## Appendix. Finite atom number in the centric and acentric intensity distributions

### Premises

The centric and acentric distributions follow from the central limit theorem, which assumes that the number of atoms in the cell tends to infinity. That assumption is dropped here, and the following premises are kept. The atoms are equal, have a real scattering factor $f$ and occupy general positions. The symmetry-independent atoms are distributed uniformly over the cell and independently of one another.

Angle brackets denote averages over these positions for a fixed reflection $hkl\neq000$ that is not systematically absent. The structure factor $F$ is normalized as $E=F/\langle|F|^2\rangle^{1/2}$. The density of $|E|$ is $P(|E|)$, and $N(z)$ is the probability that $|E|^2\le z$.

For $n$ atoms in $P1$ (acentric, subscript a) and $m$ atoms in $P\bar1$ with the origin at an inversion centre (centric, subscript c),

$$E_a=\frac1{\sqrt n}\sum_{j=1}^{n}e^{i\theta_j},\qquad E_c=\frac2{\sqrt m}\sum_{j=1}^{m/2}\cos\theta_j, \tag{1}$$

where the phases $\theta_j$ are independent and uniform modulo $2\pi$.

### Where the assumption enters

The characteristic function of a sum of independent terms is the product of their characteristic functions. Since $\langle e^{iu\cos\theta}\rangle$ is the Bessel function $J_0(u)$,

$$C_a(t)=J_0\!\left(t/\sqrt n\right)^{n},\qquad C_c(t)=J_0\!\left(2t/\sqrt m\right)^{m/2}. \tag{2}$$

In $C_a$, the variable $t$ is the length of the vector conjugate to $(\mathrm{Re}\,E,\mathrm{Im}\,E)$. Fourier inversion in two dimensions and in one gives

$$P_a=|E|\int_0^\infty tJ_0(t|E|)\,C_a\,dt,\qquad P_c=\frac2\pi\int_0^\infty\cos(t|E|)\,C_c\,dt. \tag{3}$$

The series $\ln J_0(u)=-u^2/4-u^4/64+O(u^6)$ yields, at fixed $t$,

$$C_a=e^{-t^2/4}\left[1-\frac{t^4}{64n}+O(n^{-2})\right],\qquad C_c=e^{-t^2/2}\left[1-\frac{t^4}{8m}+O(m^{-2})\right]. \tag{4}$$

The assumption of infinitely many atoms enters at this step: it replaces both brackets by 1.

### The first correction

Under the inversion, a factor $t^4$ becomes the squared Laplacian acting on the Gaussian density of $E$. To first order, at fixed $|E|$,

$$P_a=2|E|\,e^{-|E|^2}\left[1-\frac{|E|^4-4|E|^2+2}{4n}\right],$$

$$P_c=\sqrt{\frac2\pi}\,e^{-|E|^2/2}\left[1-\frac{|E|^4-6|E|^2+3}{8m}\right]. \tag{5}$$

Integration from $0$ to $\sqrt z$ gives

$$N_a(z)=1-e^{-z}+\frac{z(z-2)}{4n}\,e^{-z},$$

$$N_c(z)=\operatorname{erf}\sqrt{\frac z2}+\sqrt{\frac{2z}{\pi}}\,\frac{z-3}{8m}\,e^{-z/2}. \tag{6}$$

The corrections preserve the normalization and $\langle|E|^2\rangle=1$, so that $\langle||E|^2-1|\rangle=2\int_0^1N(z)\,dz$. Equations (5) and (6) then give the following moments.

| Moment | Acentric | Centric |
|---|---|---|
| $\langle\lvert E\rvert\rangle$ | $\frac{\sqrt\pi}{2}\left(1+\frac1{16n}\right)$ | $\sqrt{\frac2\pi}\left(1+\frac1{8m}\right)$ |
| $\langle\lvert\lvert E\rvert^2-1\rvert\rangle$ | $\frac2e\left(1-\frac1{4n}\right)$ | $\sqrt{\frac8{\pi e}}\left(1-\frac1{4m}\right)$ |
| $\langle\lvert E\rvert^4\rangle$ | $2-\frac1n$ | $3-\frac3m$ |

The acentric limits are 0.886, 0.736 and 2; the centric limits are 0.798, 0.968 and 3. The fourth moments receive no further correction, because the terms omitted from (4) begin at $t^6$.

### Size for the cell of α-Se₈

Take the cell of monoclinic α-Se₈ as given: space group $P2_1/n$ with $n=$ 32 equal atoms. Its 8 symmetry-independent atoms are assumed to obey the premises above, so the numbers below belong to this random-atom model.

The equivalent positions are $\pm(X,Y,Z)$ and $\pm(X+\tfrac12,\tfrac12-Y,Z+\tfrac12)$. With $\theta=2\pi(hX+lZ)$ and $\varphi=2\pi kY$, each set of four atoms contributes to $F/f$ the amount

$$2\cos(\theta+\varphi)+2\cos\left[\theta-\varphi+\pi(h+k+l)\right]. \tag{7}$$

For general reflections, with $k\ne0$ and $(h,l)\ne(0,0)$, the angles $\theta$ and $\varphi$ are independent and uniform. So are $\theta+\varphi$ and $\theta-\varphi$ modulo $2\pi$, because for integers $p,q$ the average of $e^{ip(\theta+\varphi)+iq(\theta-\varphi)}$ vanishes unless $p=q=0$. The structure factor is thus a sum of $n/2$ independent cosines, and the centric form of (1) holds with $m=n$.

For $h0l$ and $0k0$, the two terms of (7) cancel when $h+k+l$ is odd and coincide when it is even. The reflections present contain $n/4$ independent cosines and have $\langle|F|^2\rangle=2nf^2$. For them $m=n/2$, which doubles the first correction.

The remainder beyond first order is obtained by using $C_c$ from (2) without expansion. The identity $|E|=(2/\pi)\int_0^\infty E\sin(Et)\,dt/t$ for real $E$, together with integration of (3), gives

$$\langle|E|\rangle=-\frac2\pi\int_0^\infty\frac{C_c'(t)}{t}\,dt,\qquad N_c(z)=\frac2\pi\int_0^\infty C_c\,\frac{\sin(t\sqrt z)}{t}\,dt,$$

$$\langle||E|^2-1|\rangle=\frac8\pi\int_0^\infty C_c\,\frac{\sin t-t\cos t}{t^3}\,dt. \tag{8}$$

| Case | $\langle\lvert E\rvert\rangle$ | $\langle\lvert\lvert E\rvert^2-1\rvert\rangle$ | $\langle\lvert E\rvert^4\rangle$ | Probability of $\lvert E\rvert>3$ (%) |
|---|---|---|---|---|
| Centric limit | 0.7979 | 0.9679 | 3 | 0.270 |
| General, first order | 0.8010 | 0.9603 | 2.906 | 0.208 |
| General, unexpanded | 0.8010 | 0.9602 | 2.906 | 0.206 |
| $h0l$ and $0k0$, first order | 0.8041 | 0.9528 | 2.8125 | 0.145 |
| $h0l$ and $0k0$, unexpanded | 0.8043 | 0.9524 | 2.8125 | 0.138 |

In the first two numerical columns, the largest remainder is 2.5% of the corresponding first-order correction.

The correction to $N_c(z)$ in (6) is stationary at $z=3\pm\sqrt6$. Its magnitude is greatest at $z=3-\sqrt6$, where it lowers $N_c$ by 0.0043 for general reflections. In the tail, the unexpanded probability of $|E|>3$ lies below the limiting value by 24% for general reflections and by 49% for $h0l$ and $0k0$.

The bound $z$ is varied in the figure, which shows the departure of $N_c(z)$ from its centric limit for general reflections ($m=$ 32) and for $h0l$ and $0k0$ ($m=$ 16), both to first order from (6) and unexpanded from (8). The departure is negative below $z\approx3$ and positive above, so both very weak and very strong reflections are rarer than in the limit. The first-order curves follow the unexpanded ones closely, and the effect is about twice as large for $h0l$ and $0k0$.

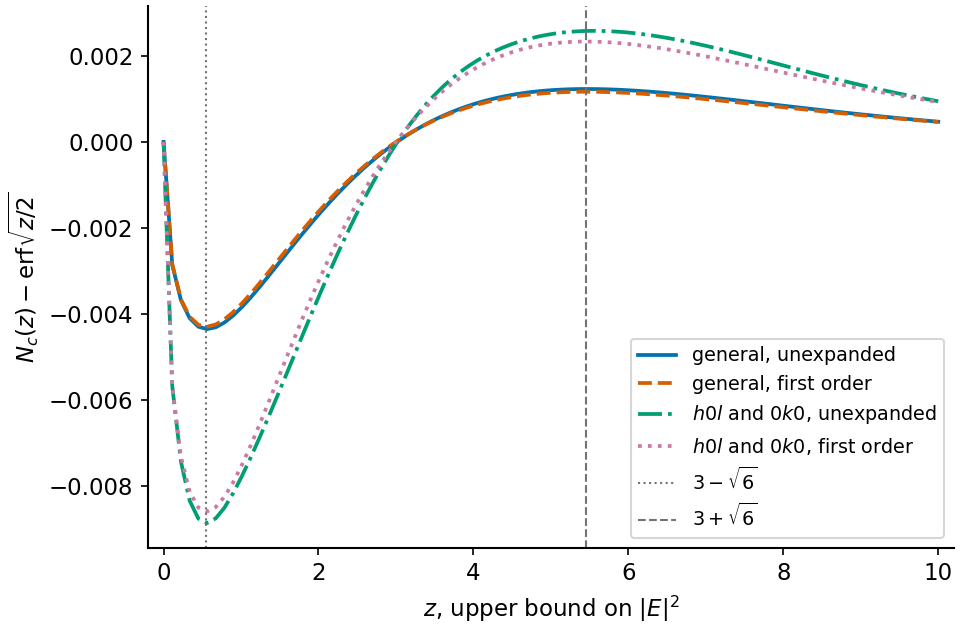

All three moments move toward their acentric limits. To first order, $\langle||E|^2-1|\rangle$ falls by 0.0076 for general reflections, which is 3.3% of the interval of 0.232 between the centric and acentric limits. For $h0l$ and $0k0$ it falls by 6.5% of that interval. In both classes of reflection, each of the three moments of the model remains closer to its centric limit than to its acentric limit.